# Onset of carbide or nitride precipitation in directional solidification

Carbon that enters a silicon melt with upgraded metallurgical feedstock is divided unequally between crystal and melt. When the crystal takes up less carbon per unit of silicon than the melt contains, the remaining melt becomes richer as freezing proceeds. Silicon carbide can precipitate from it once the melt reaches its solubility limit. This page derives the solidified fraction at which that happens. The same derivation holds for nitrogen and silicon nitride, with the constants of nitrogen in place of those of carbon.

**Result.** For a closed, fully mixed melt with $0<k<1$ and $0<C_0\le C_\mathrm{sat}$,

$$
f_\mathrm{p}=1-\left(\frac{C_0}{C_\mathrm{sat}}\right)^{1/(1-k)} .
$$

## Conventions

| Symbol | Meaning |
|---|---|
| $M$ | total mass of silicon in the charge |
| $m$ | mass of silicon still liquid |
| $f=1-m/M$ | solidified fraction of the silicon |
| $C$ | mass of dissolved solute in the melt per mass of liquid silicon |
| $C_\mathrm{S}$ | mass of solute per mass of silicon in the crystal, at the place that is just freezing |
| $C_0$ | value of $C$ at $f=0$ |
| $C_\mathrm{sat}$ | solubility limit in the **melt**, in the same measure as $C$ |
| $k=C_\mathrm{S}/C$ | segregation coefficient at the freezing front |
| $f_\mathrm{p}$ | solidified fraction at which precipitation from the melt begins |

Contents are referred to the mass of silicon, not to volume. The mass of silicon is conserved on freezing, so the density difference between melt and crystal does not enter the balance. Changing from mass ratios to atom ratios multiplies $C$, $C_\mathrm{S}$, $C_0$ and $C_\mathrm{sat}$ by one common factor. That factor cancels in $k$ and in $C_0/C_\mathrm{sat}$, so $f_\mathrm{p}$ is the same in both measures.

## Premises

1. **Closed charge.** After melting, neither silicon nor solute is exchanged with the crucible, its coating or the gas.
2. **Clean start.** All the solute is dissolved at $f=0$, and $0<C_0\le C_\mathrm{sat}$.
3. **Full mixing.** At each moment $C$ has one value throughout the melt, up to the front.
4. **Frozen-in crystal.** Solute does not diffuse in the crystal, and the crystal does not remelt.
5. **Constant segregation coefficient.** $k$ keeps one value during freezing, with $0<k<1$.
6. **Constant solubility limit.** $C_\mathrm{sat}$ is the limit at the front and keeps one value during freezing. Elsewhere in the melt the limit is not lower.
7. **No nucleation barrier.** The compound begins to form when $C$ reaches $C_\mathrm{sat}$.

Premises 1 to 5 determine how the melt is enriched. Premises 6 and 7 turn the enrichment into an onset of precipitation.

## Step 1: solute balance for a small frozen portion

Let the melt contain silicon of mass $m$ and solute of mass $mC$. Now let a small mass $\delta m>0$ of silicon freeze. The melt content changes from $C$ to $C+\delta C$.

The new crystal takes up solute of mass $kC\,\delta m$, up to terms of second order, because $C$ changes by a first-order amount while the portion freezes. By premises 1 and 4, what the melt loses is what this portion gains:

$$
mC=(m-\delta m)(C+\delta C)+kC\,\delta m+O(\delta m^2).
$$

Multiplying out the first product gives

$$
mC=mC+m\,\delta C-C\,\delta m-\delta m\,\delta C+kC\,\delta m+O(\delta m^2).
$$

The terms $mC$ cancel. The product $\delta m\,\delta C$ is of second order and joins the remainder, which leaves

$$
m\,\delta C=(1-k)\,C\,\delta m+O(\delta m^2).
$$

The portion removes silicon from the melt, so the solidified fraction grows by $\delta f=\delta m/M$. With $m=M(1-f)$, division by $M\,\delta f$ and the limit $\delta f\to0$ give

$$
\frac{dC}{df}=\frac{(1-k)\,C}{1-f}.
$$

The right-hand side is positive for $k<1$ and $C>0$. The melt therefore becomes richer as long as no precipitate forms.

## Step 2: the enrichment law

Since $C>0$ and $f<1$, the variables can be separated:

$$
\frac{dC}{C}=(1-k)\,\frac{df}{1-f}.
$$

Integrate from the start, where the content is $C_0$, to a solidified fraction $f$. Premise 5 allows $1-k$ to stand in front of the integral:

$$
\ln\frac{C(f)}{C_0}=(1-k)\int_0^f\frac{df'}{1-f'}=-(1-k)\ln(1-f).
$$

Taking the exponential of both sides gives the Scheil equation for the melt, and multiplication by $k$ gives the crystal:

$$
C(f)=C_0(1-f)^{k-1},\qquad C_\mathrm{S}(f)=kC_0(1-f)^{k-1}.
$$

**Check of the total solute.** Per unit mass of silicon in the charge, the crystal contains

$$
\int_0^f kC_0(1-f')^{k-1}\,df'=C_0\left[1-(1-f)^k\right],
$$

and the melt contains

$$
(1-f)\,C(f)=C_0(1-f)^k .
$$

The sum is $C_0$ at each $f$, as premise 1 requires. The second expression also shows that the share $(1-f)^k$ of all the solute is still in the melt.

## Step 3: saturation is reached once

The function $C(f)$ is continuous and strictly increasing on $0\le f<1$. It starts at $C_0\le C_\mathrm{sat}$ and grows without bound as $f\to1$, because the exponent $k-1$ is negative. It therefore takes the value $C_\mathrm{sat}$ at exactly one fraction $f_\mathrm{p}$ in this interval.

By premises 6 and 7, no compound forms before $f_\mathrm{p}$, and formation begins at $f_\mathrm{p}$. The enrichment law was derived without precipitates, so it is valid up to this point.

## Step 4: solving for the fraction

At the onset,

$$
C_0(1-f_\mathrm{p})^{k-1}=C_\mathrm{sat}.
$$

Divide by $C_0$ and take the reciprocal of both sides:

$$
(1-f_\mathrm{p})^{1-k}=\frac{C_0}{C_\mathrm{sat}}.
$$

Both sides are positive and $1-k>0$, so raising them to the power $1/(1-k)$ is permitted and gives one positive value:

$$
1-f_\mathrm{p}=\left(\frac{C_0}{C_\mathrm{sat}}\right)^{1/(1-k)} .
$$

This is the stated result. For $C_0=C_\mathrm{sat}$ it gives $f_\mathrm{p}=0$: precipitation begins with freezing. For $C_0>C_\mathrm{sat}$ the expression is negative, which signals that premise 2 has been violated.

## What the result says about the inputs

**Initial content.** Differentiation at fixed $k$ and $C_\mathrm{sat}$ gives

$$
\frac{\partial f_\mathrm{p}}{\partial C_0}=-\frac{1-f_\mathrm{p}}{(1-k)\,C_0}<0 .
$$

More carbon in the feedstock brings the onset forward.

**Segregation coefficient.** Write $r=C_0/C_\mathrm{sat}$ with $0<r<1$. Then

$$
\frac{\partial f_\mathrm{p}}{\partial k}=-\frac{r^{1/(1-k)}\ln r}{(1-k)^2}>0,
$$

because $\ln r<0$. A larger $k$ delays the onset, since the crystal carries away more solute. In the limit $k\to0$ the result becomes $1-r$. As $f_\mathrm{p}$ increases with $k$, this limit is a lower bound:

$$
f_\mathrm{p}>1-\frac{C_0}{C_\mathrm{sat}}\qquad(0<k<1).
$$

The bound can be evaluated without knowing $k$.

**Nucleation barrier.** Suppose that premise 7 is replaced by the condition that particles form at $C=SC_\mathrm{sat}$, with a constant $S>1$. Up to that point the melt still follows the enrichment law. Steps 3 and 4 then apply with $SC_\mathrm{sat}$ in place of $C_\mathrm{sat}$, and the onset moves to a larger fraction.

## Melt limit or crystal limit?

The quantity $C_\mathrm{sat}$ belongs to the melt. A solubility limit for the crystal can also be used, but it has to be converted first.

Assume that $k$ is the equilibrium segregation coefficient at the front. At $C=C_\mathrm{sat}$ the melt is in equilibrium with the carbide, and it is also in equilibrium with the crystal of content $kC_\mathrm{sat}$. Silicon and carbon therefore have the same chemical potentials in melt and crystal. The sum $\mu_\mathrm{Si}+\mu_\mathrm{C}$ equals the chemical potential of one formula unit of SiC in the melt, and hence in the crystal too. The crystal is then saturated as well, and its limit at the front temperature is

$$
C_\mathrm{S,sat}=kC_\mathrm{sat}.
$$

The condition $C_\mathrm{S}(f)=C_\mathrm{S,sat}$ reads $kC(f)=kC_\mathrm{sat}$ and gives the same $f_\mathrm{p}$. Inserting $C_\mathrm{S,sat}$ directly in place of $C_\mathrm{sat}$ is an error. It multiplies the calculated liquid fraction $1-f_\mathrm{p}$ by $k^{-1/(1-k)}$, which is larger than one, and so predicts the onset too early.

## Carbon and nitrogen together

Let both solutes be present, and assume that neither changes the segregation coefficient or the solubility limit of the other. Each then obeys its own balance up to the first precipitation. For solute $i$ the result can be written as

$$
f_{\mathrm{p},i}=1-e^{-L_i},\qquad L_i=\frac{\ln(C_{\mathrm{sat},i}/C_{0,i})}{1-k_i}.
$$

The function $1-e^{-L}$ increases with $L$. The compound with the smaller $L_i$ therefore appears first, and the first onset lies at the smaller of the two fractions. The ratio $C_{0,i}/C_{\mathrm{sat},i}$ does not settle the order by itself, because $k_i$ also enters $L_i$.

## From the result to a feedstock limit

Suppose that precipitation must not begin before a chosen fraction $f_*$, with $0<f_*<1$. Since $f_\mathrm{p}$ decreases with $C_0$, the requirement $f_\mathrm{p}\ge f_*$ is equivalent to

$$
C_0\le C_\mathrm{max}=C_\mathrm{sat}(1-f_*)^{1-k}.
$$

Let upgraded metallurgical feedstock of carbon content $C_\mathrm{u}$ be blended with cleaner silicon of content $C_\mathrm{c}$. If a share $w$ of the silicon mass comes from the upgraded feedstock and all the carbon dissolves, then

$$
C_0=wC_\mathrm{u}+(1-w)C_\mathrm{c}.
$$

For $C_\mathrm{c}<C_\mathrm{max}<C_\mathrm{u}$, setting $C_0=C_\mathrm{max}$ and solving for $w$ gives the largest permitted share:

$$
w_\mathrm{max}=\frac{C_\mathrm{max}-C_\mathrm{c}}{C_\mathrm{u}-C_\mathrm{c}} .
$$

To convert a fraction into a height, take a block with vertical walls, a flat horizontal front that rises from the bottom, and a uniform mass of silicon per volume of crystal. The frozen mass is then proportional to the frozen height, so the onset lies at $z_\mathrm{p}=f_\mathrm{p}H$, where $H$ is the height of the fully frozen block.

## Numerical illustration: carbon in upgraded metallurgical silicon

Consider a model charge that satisfies the premises. Its segregation coefficient and solubility limit are assumed parameters, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| Carbon in the upgraded feedstock, $C_\mathrm{u}$ | 20 mg/kg | given |
| Carbon in the cleaner silicon, $C_\mathrm{c}$ | 1 mg/kg | given |
| Segregation coefficient, $k$ | 0.07 | assumed |
| Solubility limit in the melt, $C_\mathrm{sat}$ | 50 mg/kg | assumed |
| Height of the frozen block, $H$ | 30 cm | given |
| Required precipitate-free fraction, $f_*$ | 0.85 | given |

**Upgraded feedstock alone.** Here $C_0=C_\mathrm{u}$, and the ratio $C_0/C_\mathrm{sat}$ is 0.400. The exponent $1/(1-k)$ is 1.08. The liquid fraction at the onset is therefore 0.373, and

$$f_\mathrm{p}=1-\left(\frac{C_\mathrm{u}}{C_\mathrm{sat}}\right)^{1/(1-k)}$$

has the value 0.627. Carbide begins to form when the front is 18.8 cm above the bottom. The bound that does not need $k$ gives 0.600, which is lower, as derived.

At the onset the remaining melt contains the share 0.933 of all the carbon. The carbon content of the crystal has risen from 1.40 mg/kg at the bottom to 3.50 mg/kg at the front. If $k$ is the equilibrium segregation coefficient, the latter is the crystal limit $kC_\mathrm{sat}$. It is smaller than $C_\mathrm{u}$, so inserting it by mistake as the melt limit would wrongly describe this charge as supersaturated from the start.

If the feedstock contains 1.1 times the stated carbon, the onset moves to a fraction of 0.586.

**Blended charge.** The upgraded feedstock alone misses the required fraction. The largest permitted initial content is 8.57 mg/kg. It lies between the contents of the two feedstocks, so the blending formula applies and gives a largest share $w_\mathrm{max}$ of 0.398. With this share of the silicon mass from upgraded feedstock, the model charge begins to precipitate carbide at the required fraction 0.85, which is a height of 25.5 cm.

The plot below shows the onset fraction $f_\mathrm{p}$ against the initial carbon content $C_0$, with $C_\mathrm{sat}$ fixed at 50 mg/kg and $k$ at 0.07, together with the lower bound $1-C_0/C_\mathrm{sat}$. The onset comes earlier as $C_0$ rises, and its curve crosses the required fraction $f_*$ at $C_\mathrm{max}$. The upgraded feedstock alone, at $C_\mathrm{u}$, lies to the right of this crossing, where carbide forms too early.

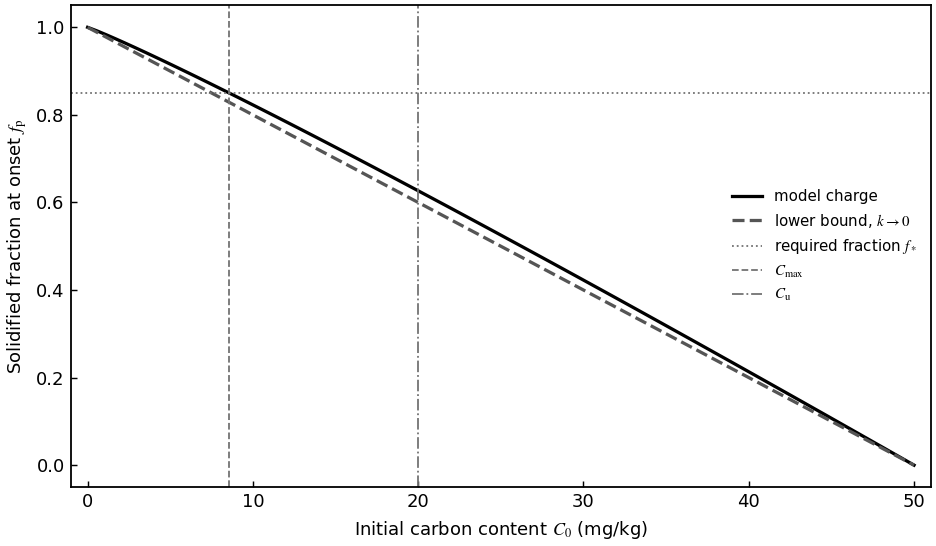

